# Margin comments on the recombination of a charged Frenkel pair

The statement under comment concerns a self-interstitial I and a vacancy V with opposite unit charges:

$$k_r=\frac{4\pi (D_I+D_V)\,r_O}{1-e^{-r_O/r_c}},\qquad r_O=\frac{q^2}{4\pi\varepsilon k_BT}.$$

**Conventions.** SI units are used, with $\varepsilon=\varepsilon_r\varepsilon_0$ and $q$ the elementary charge. The coefficient is defined by $dC_I/dt=dC_V/dt=-k_rC_IC_V$. The pair energy is $U(r)=-q^2/(4\pi\varepsilon r)$, and $u=U/k_BT=-r_O/r$. A pair recombines at the capture radius $r_c$.

**Premises.** The defects are dilute and spread without initial correlation. Each diffuses isotropically and keeps its charge. The Coulomb energy is unscreened and keeps its bulk form down to $r_c$. Drift and diffusion obey the Einstein relation.

Write $D=D_I+D_V$ and $x=r_O/r_c$.

## Comment 1. On the sum of the diffusivities

**Problem.** Both defects diffuse, and each drifts in the field of the other. Show that one diffusivity, $D_I+D_V$, governs the diffusion and the drift of their separation.

**Solution.** Let $p(\mathbf r_I,\mathbf r_V,t)$ be the density of pairs with the interstitial at $\mathbf r_I$ and the vacancy at $\mathbf r_V$. The force on the interstitial is $-k_BT\,\nabla_Iu$. By the Einstein relation it produces the drift velocity $-D_I\nabla_Iu$, and the same holds for the vacancy with index $V$. Conservation of pairs outside the capture radius gives

$$\frac{\partial p}{\partial t}=\nabla_I\!\cdot\! D_I(\nabla_Ip+p\nabla_Iu)+\nabla_V\!\cdot\! D_V(\nabla_Vp+p\nabla_Vu).$$

In a homogeneous crystal $p$ depends on the separation $\mathbf r=\mathbf r_I-\mathbf r_V$ alone. Then $\nabla_I=\nabla$ and $\nabla_V=-\nabla$, where $\nabla$ acts on $\mathbf r$. Each term of the vacancy part contains two such gradients, so the minus signs cancel:

$$\frac{\partial p}{\partial t}=(D_I+D_V)\,\nabla\!\cdot(\nabla p+p\nabla u).$$

The drift terms add because the two forces are opposite: both defects move so as to shorten the separation. The vacancy may therefore be placed at the origin and held there, provided that the interstitial receives the diffusivity $D$.

## Comment 2. On the denominator

**Problem.** Write $p=C_IC_V\,g(r)$ with $g\to1$ at large separation. Find the steady inward flux when every pair that reaches $r_c$ recombines, and obtain $k_r$.

**Solution.** The inward flux of $g$ through a sphere of radius $r$ is

$$k=4\pi r^2D\left(\frac{dg}{dr}+g\frac{du}{dr}\right)=4\pi r^2D\,e^{-u}\frac{d}{dr}\left(e^{u}g\right).$$

In the steady state it is the same for all $r$. Multiplied by $C_IC_V$, it is the number of recombinations per volume and time, so $k$ is the wanted coefficient.

Divide by $4\pi r^2De^{-u}$ and integrate from $r_c$, where $g=0$, to infinity, where $e^ug=1$:

$$1=\frac{k}{4\pi D}\int_{r_c}^{\infty}\frac{e^{-r_O/r}}{r^2}\,dr.$$

With $s=1/r$ and $ds=-dr/r^2$ the integral becomes

$$\int_0^{1/r_c}e^{-r_Os}\,ds=\frac{1-e^{-r_O/r_c}}{r_O}.$$

Hence

$$k_r=4\pi D R,\qquad R=\frac{r_O}{1-e^{-r_O/r_c}}.\tag{1}$$

The integrand carries $e^{+u}$, which is below one for attraction. The attraction lowers the resistance to the flux and so raises $k_r$.

**Sign check.** For two defects of equal unit charge, $u=+r_O/r$. The integral is then $(e^{x}-1)/r_O$, and the coefficient is $4\pi Dr_O/(e^{x}-1)$. The attractive coefficient divided by the repulsive one is

$$\frac{e^x-1}{1-e^{-x}}=e^x.$$

## Comment 3. On the pile-up that does not occur

**Problem.** In equilibrium without recombination, attraction would give $g=e^{r_O/r}>1$. Find $g$ in the recombining steady state and decide whether it exceeds one. Then find the probability $w(r)$ that a pair which starts at separation $r$ escapes recombination.

**Solution.** Stop the integration of Comment 2 at a finite $r$:

$$e^{-r_O/r}g(r)=\frac{k_r}{4\pi Dr_O}\left(e^{-r_O/r}-e^{-r_O/r_c}\right).$$

Insert (1) and multiply by $e^{r_O/r}$:

$$g(r)=\frac{1-e^{\,r_O/r-r_O/r_c}}{1-e^{-r_O/r_c}}.$$

As $r$ grows, the exponential in the numerator falls, so $g$ rises steadily from 0 at $r_c$ to 1 at infinity. It stays below one at every finite separation. Attraction increases the flux without raising the pair density above its uncorrelated value.

The escape probability obeys the backward equation of the same motion,

$$w''+\frac2r w'-u'w'=0,\qquad w(r_c)=0,\quad w(\infty)=1.$$

Since $u'=r_O/r^2$, its first integral is $w'\propto e^{-r_O/r}/r^2$. A second integration with the two boundary values gives

$$w(r)=\frac{e^{-r_O/r}-e^{-r_O/r_c}}{1-e^{-r_O/r_c}}.\tag{2}$$

Comparison with $g$ shows that

$$g(r)=e^{r_O/r}\,w(r).$$

The steady density is the equilibrium density times the escape probability, and the second factor outweighs the first.

## Comment 4. On the radius R and its two limits

**Problem.** Explain in what sense $R$ is a capture radius. Find its limits for weak and strong attraction, bound it between them, and find how strongly $k_r$ depends on $r_c$.

**Solution.** By (2) the capture probability is

$$1-w(r)=\frac{1-e^{-r_O/r}}{1-e^{-r_O/r_c}}\;\longrightarrow\;\frac{R}{r}\qquad(r\to\infty).$$

For a neutral pair with capture radius $R$ the backward equation gives the capture probability $R/r$ at every $r\ge R$. The charged pair thus matches a neutral pair of radius $R$ when seen from afar. Nearby the two differ. For $r_c\ll r_O$ a charged pair at separation $r_O$ escapes with probability $1/e$, so the sphere of radius $r_O$ is no surface of certain capture.

*Weak attraction.* Expansion in $x$ gives

$$R=r_c\,\frac{x}{1-e^{-x}}=r_c\left(1+\frac x2+\frac{x^2}{12}+\dots\right)=r_c+\frac{r_O}{2}+\dots$$

For neutral defects $r_O=0$, and $k_r=4\pi r_c(D_I+D_V)$. The first correction adds half of $r_O$ to the capture radius.

*Strong attraction.* For $x\to\infty$ at fixed $r_O$, $R\to r_O$. With the mobilities $\mu=qD/k_BT$,

$$k_r\to4\pi D\,\frac{q^2}{4\pi\varepsilon k_BT}=\frac{q(\mu_I+\mu_V)}{\varepsilon}.$$

The capture radius has dropped out.

*Bounds.* For $x>0$, $1-e^{-x}$ is smaller than 1 and smaller than $x$. Therefore $R$ exceeds both $r_O$ and $r_c$. The inequality $e^x>1+x$ gives $(1+x)(1-e^{-x})>x$, and so $R<r_c+r_O$. Together,

$$\max(r_c,r_O)<R<r_c+r_O.$$

*Sensitivity.* Differentiation of (1) at fixed $r_O$ gives

$$\frac{\partial\ln k_r}{\partial\ln r_c}=\frac{x}{e^x-1}.\tag{3}$$

This is 1 in the neutral limit and tends to 0 for strong attraction.

The effective capture radius $R$ is plotted against $r_c$, both in units of a fixed $r_O$, together with its two limits and the neutral value. At small $r_c$ the full result lies flat on the strong-attraction limit $r_O$; as $r_c$ grows, it bends upwards and approaches the line $r_c+r_O/2$, which stays above the neutral value by half of $r_O$.

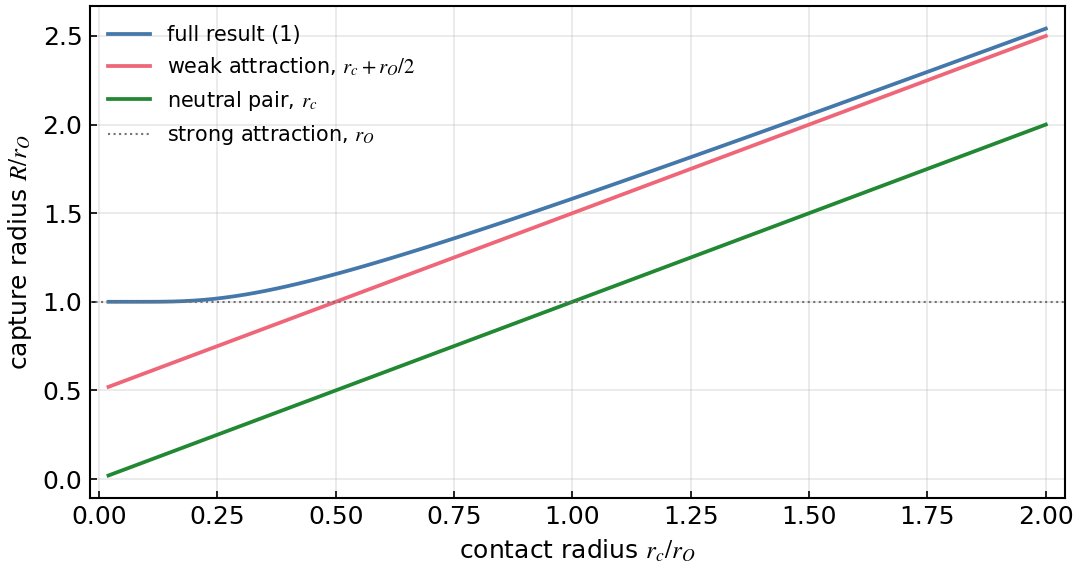

## Comment 5. On the words "no reaction barrier"

**Problem.** Formula (1) rests on $g(r_c)=0$, which means instant recombination at contact. Replace this by a finite contact coefficient $k_a$, so that the flux into the capture sphere is $k_a\,g(r_c)$. Find $k$. Then take the model

$$k_a=4\pi r_c^2\,\frac{D}{\delta}\,e^{-E_b/k_BT},$$

with a hop length $\delta$ and a barrier $E_b$, and find the barrier that halves $k$.

**Solution.** The integration of Comment 2 now starts from $g(r_c)=k/k_a$ instead of zero:

$$1-e^{-x}\frac{k}{k_a}=\frac{k}{k_r},\qquad\text{so}\qquad \frac1k=\frac1{k_r}+\frac{1}{k_a\,e^{x}}.\tag{4}$$

The two resistances add. Attraction multiplies the contact coefficient by the Boltzmann factor $e^x$. The condition for (1) is therefore $k_ae^x\gg k_r$, which is weaker than $k_a\gg k_r$.

For the model, $k_r/k_a=(\delta R/r_c^2)\,e^{E_b/k_BT}$, and (4) becomes

$$\frac{k}{k_r}=\left[1+\frac{\delta R}{r_c^2}\,e^{E_b/k_BT-x}\right]^{-1}.\tag{5}$$

The coefficient is halved when the second term in the bracket equals one:

$$E_{1/2}=k_BT\left[x+\ln\frac{r_c^2}{\delta R}\right].\tag{6}$$

The first part, $k_BTx=q^2/(4\pi\varepsilon r_c)$, is the Coulomb energy gained on the way to contact.

For a neutral pair, $x=0$ and $R=r_c$. Without a barrier (5) then gives $k/k_r=1/(1+\delta/r_c)$. Absence of a barrier does not by itself make the neutral pair diffusion-limited in this model; $\delta\ll r_c$ is needed as well.

## Comment 6. On the numbers for silicon at room temperature

**Problem.** An oppositely charged pair I, V sits in silicon at 300 K. The static dielectric constant is 11.7 (compiled value at 300 K, Ioffe Institute). The model assumes $D_I=$ 10⁻¹⁰ cm²/s, $D_V=$ 10⁻¹¹ cm²/s, $r_c=$ 0.5 nm and $\delta=$ 0.25 nm. Free carriers are absent. Find

1. $k_r$ and its ratio to the neutral value;
2. the effect of doubling $r_c$;
3. the escape probability of a pair created at a separation of 1 nm;
4. the barrier that would halve the coefficient;
5. the half-life of both defects when each starts at a concentration of 10¹⁵ cm⁻³.

**Solution.**

*Part 1.* The lengths and coefficients follow from (1):

| Quantity | Value |
|---|---|
| $r_O$ | 4.76 nm |
| $x=r_O/r_c$ | 9.52 |
| $R$ | 4.76 nm |
| $k_r$ | 6.58 × 10⁻¹⁶ cm³/s |
| $4\pi r_cD$, neutral pair | 6.91 × 10⁻¹⁷ cm³/s |
| ratio of the two | 9.52 |

The ratio equals $R/r_c$ and is independent of the assumed diffusivities. The coefficient $k_r$ itself is proportional to their sum.

*Part 2.* Doubling $r_c$ raises $k_r$ of the charged pair by 0.86 %, while it doubles the neutral coefficient. The logarithmic sensitivity (3) at the assumed radius is 7.0 × 10⁻⁴. A proportional error in $D_I+D_V$ enters $k_r$ in full.

*Part 3.* Formula (2) gives an escape probability of 0.0085 for the pair created at 1 nm. For a pair at separation $r_O$ it gives 0.368. Pairs born close together are correlated, so their recombination is described by $w$, whereas $k_r$ describes pairs that meet from afar.

*Part 4.* By (6) the halving barrier is 0.206 eV, of which the Coulomb energy at contact supplies 0.246 eV; the logarithm is negative. At zero barrier (5) puts the charged coefficient 0.035 % below $k_r$. For the neutral pair the same hop length gives a reduction of 33.3 %. In this model the charged pair is the one for which absence of a barrier and diffusion control nearly coincide.

*Part 5.* Each event removes one defect of each kind, so the concentrations stay equal and

$$\frac{dC}{dt}=-k_rC^2,\qquad \frac1C=\frac1{C_0}+k_rt,\qquad t_{1/2}=\frac{1}{k_rC_0}.$$

The half-life is 1.52 s. Three comparisons check the premises behind this use of $k_r$:

- The mean spacing $C_0^{-1/3}$ is 100 nm, more than ten times $R$. The pairs are dilute on the scale of capture.
- The time $R^2/D$ to diffuse over the capture region is 0.00206 s, less than a hundredth of $t_{1/2}$. The steady profile near a vacancy can follow the slow fall of $C$.
- The charged defects themselves, with total concentration $2C_0$, have the Debye length $(8\pi r_OC_0)^{-1/2}=$ 91.4 nm. This too is more than ten times $R$, which supports the unscreened energy in the region that fixes the flux.

The final result for the model pair is

$$k_r=4\pi(D_I+D_V)\,\frac{r_O}{1-e^{-r_O/r_c}},$$

with the value 6.58 × 10⁻¹⁶ cm³/s at 300 K.